# Invariance of equilibrium under a change of element reference energies

## Statement

A closed system at fixed temperature $T$ and pressure $P$ contains species $i$ in amounts $n_i\ge0$. A substance in two phases counts as two species. Species $i$ has $a_{ij}$ atoms of element $j$ per formula unit, and the element amounts $b_j=\sum_i a_{ij}n_i$ are fixed. The Gibbs energy is

$$G=\sum_i n_ig_i+G_{\rm mix},$$

where the $g_i$ are standard potentials and $G_{\rm mix}$ collects the pressure and mixing terms, which do not contain the $g_i$. Equilibrium is the minimum of $G$ at given $b_j$. With $\mu_i=\partial G/\partial n_i$, the element potentials $\lambda_j$ are the Lagrange multipliers in

$$\mu_i=\sum_j a_{ij}\lambda_j\ \ (\text{species present}),\qquad \mu_i\ge\sum_j a_{ij}\lambda_j\ \ (\text{species absent}).\tag{1}$$

Replace every $g_i$ by $g_i'=g_i+\sum_j a_{ij}c_j$, with $c_j$ independent of the amounts. Then at equilibrium

$$n_i'=n_i,\qquad \lambda_j'=\lambda_j+c_j,\qquad G'=G+\sum_j b_jc_j.\tag{2}$$

If the amounts or multipliers are not unique, (2) maps the two sets of solutions one to one.

## Proof

For any composition that satisfies the element balances,

$$G'-G=\sum_i n_i\sum_j a_{ij}c_j=\sum_j b_jc_j.$$

This is a constant, so $G$ and $G'$ have the same minimisers. Each $\mu_i$ rises by $\sum_j a_{ij}c_j$. Replacing $\lambda_j$ by $\lambda_j+c_j$ adds the same term to the right sides of (1), which preserves equalities and inequalities alike. This proves (2).

For comparison, let a single potential $g_k$ change by $\delta$, so that $G'=G+n_k\delta$. Evaluating each function at the minimiser of the other gives

$$n_k'\,\delta\le G'_{\min}-G_{\min}\le n_k\,\delta,\tag{3}$$

where $n_k$ and $n_k'$ are the old and new equilibrium amounts.

## Question: sulfur vapour over MoS₂

A closed vessel is charged with $N$ = 1 mol of MoS₂ and $n_{\rm Ar}$ = 1000 mol of argon carrier gas at 1500 K. The total pressure equals the standard pressure, 1 bar. The model admits the pure solids Mo, MoS₂ and S and an ideal gas of S₂ and Ar.

Solid Mo, solid S and gaseous Ar have $g=0$, whether present or not. On this scale the assumed values are $g_{\rm S_2}$ = −100 kJ/mol and $g_{\rm MoS_2}$ = −220 kJ/mol. All numerical results belong to this model.

How do the amount of S₂, the element potentials and $G$ respond to each of these changes?

- **(a)** Gaseous S₂ replaces solid S as the sulfur reference.
- **(b)** The molybdenum reference is shifted by $c_{\rm Mo}=m$ = 20 kJ/mol.
- **(c)** Change (a) is made, but the MoS₂ entry keeps its old value.
- **(d)** The MoS₂ entry alone is raised by $m$.

## Prediction by reasoning

The reaction MoS₂(s) → Mo(s) + S₂(g) has the standard Gibbs energy $\Delta=g_{\rm Mo}+g_{\rm S_2}-g_{\rm MoS_2}$. For an S₂ mole fraction $x$, $\mu_{\rm S_2}=g_{\rm S_2}+RT\ln x$, where $R$ is the gas constant. With Mo and MoS₂ both present, (1) gives

$$\lambda_{\rm Mo}=g_{\rm Mo},\qquad \lambda_{\rm S}=\tfrac12\left(g_{\rm MoS_2}-g_{\rm Mo}\right),\qquad x=e^{-\Delta/RT}.\tag{4}$$

**(a)** Setting $g'_{\rm S_2}=0$ requires $c_{\rm S}=s=-g_{\rm S_2}/2$ = 50 kJ/mol. The entry of solid S rises by $s$, and those of S₂ and MoS₂ by $2s$. By (2), the amounts and $\lambda_{\rm Mo}$ stay fixed, $\lambda_{\rm S}$ rises by $s$, and $G$ rises by $2Ns$ = 100 kJ.

**(b)** The entries of Mo and MoS₂ both rise by $m$. By (2), the amounts and $\lambda_{\rm S}$ stay fixed, $\lambda_{\rm Mo}$ rises by $m$, and $G$ rises by $Nm$ = 20 kJ.

**(c)** This is the reference change (a) followed by lowering $g_{\rm MoS_2}$ by $2s$. The first step leaves the amounts fixed. The second raises $\Delta$ by $2s$, so $x$ falls by the factor $e^{-2s/RT}$ = 3.29 × 10⁻⁴. The entries of Mo and MoS₂ have their initial values, so $\lambda_{\rm Mo}$ and $\lambda_{\rm S}$ do not move. By (2) and (3), $G$ rises by an amount between $2s\xi'$ and $2s\xi$, where $\xi$ and $\xi'$ are the old and new amounts of S₂.

**(d)** Here $\Delta$ falls by $m$, so $x$ rises by the factor $e^{m/RT}$ = 4.97. By (4), $\lambda_{\rm S}$ rises by $m/2$ and $\lambda_{\rm Mo}$ stays fixed. By (3), $G$ rises by an amount between $m(N-\xi')$ and $m(N-\xi)$, which is less than in (b).

## Calculation

With solid S absent, the element balances leave one variable, the amount $\xi$ of S₂:

$$G(\xi)=Ng_{\rm MoS_2}+\xi\Delta+RT\left[\xi\ln\frac{\xi}{\xi+n_{\rm Ar}}+n_{\rm Ar}\ln\frac{n_{\rm Ar}}{\xi+n_{\rm Ar}}\right].$$

The condition $dG/d\xi=\Delta+RT\ln x=0$, with $x=\xi/(\xi+n_{\rm Ar})$, gives

$$\xi=\frac{n_{\rm Ar}\,x}{1-x},\qquad G_{\min}=Ng_{\rm MoS_2}+n_{\rm Ar}RT\ln(1-x).\tag{5}$$

Initially $G_{\min}$ = -220.83 kJ. Evaluating (4) and (5) for each set of potentials gives:

| Case | $\Delta$ (kJ/mol) | $\xi$ (mol) | $\lambda_{\rm S}$ (kJ/mol) | $\lambda_{\rm Mo}$ (kJ/mol) | Rise of $G_{\min}$ (kJ) |
|---|---|---|---|---|---|
| initial | 120 | 0.0663 | −110 | 0 | 0 |
| (a) | 120 | 0.0663 | −60 | 0 | 100 |
| (b) | 120 | 0.0663 | −110 | 20 | 20 |
| (c) | 220 | 2.18 × 10⁻⁵ | −110 | 0 | 0.826 |
| (d) | 100 | 0.330 | −100 | 0 | 16.7 |

In every row $0<\xi<N$, so Mo and MoS₂ are both present, and $\lambda_{\rm S}$ lies below the entry of solid S, so that phase is absent. All conditions (1) hold. Since $G$ is convex for pure solids and an ideal gas, each row is the global minimum.

Rows (a) and (b) reproduce (2). The rise of $G_{\min}$ in (c) lies between its predicted bounds, 0.00218 and 6.63 kJ, and that in (d) between 13.4 and 18.7 kJ.

In (a), $\lambda_{\rm S}$ moves while the vapour is unchanged; in (c), the vapour changes while $\lambda_{\rm S}$ stays fixed. Both follow from $RT\ln x=2\lambda_{\rm S}-g_{\rm S_2}$: the sulfur pressure is set by this difference, in which a consistent change of reference cancels.

The plot below shows $\xi$ when the shift $s$ or $m$ in each case is replaced by a variable shift $c$, at $T$ = 1500 K with $N$ = 1 mol and $n_{\rm Ar}$ = 1000 mol; the vertical lines mark the shifts used in the table. A consistent change of reference, (a) or (b), leaves $\xi$ at 0.0663 mol for every $c$. In (c) the amount falls almost exponentially, and in (d) it rises until it reaches $N$, where the MoS₂ is used up and (4) no longer applies.

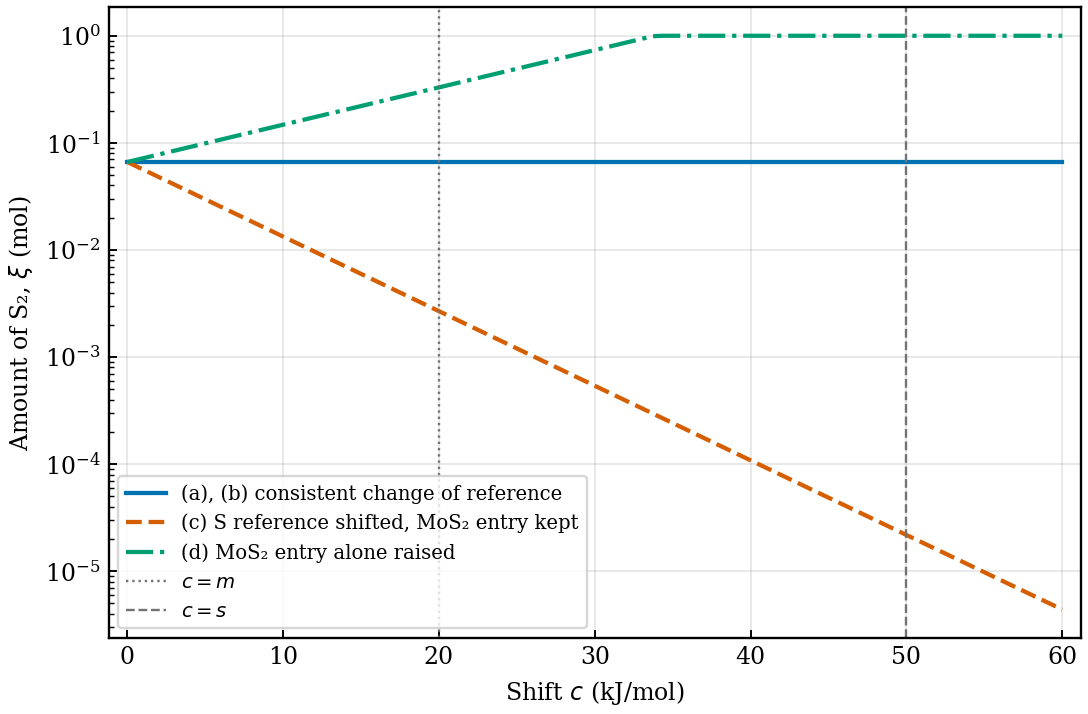

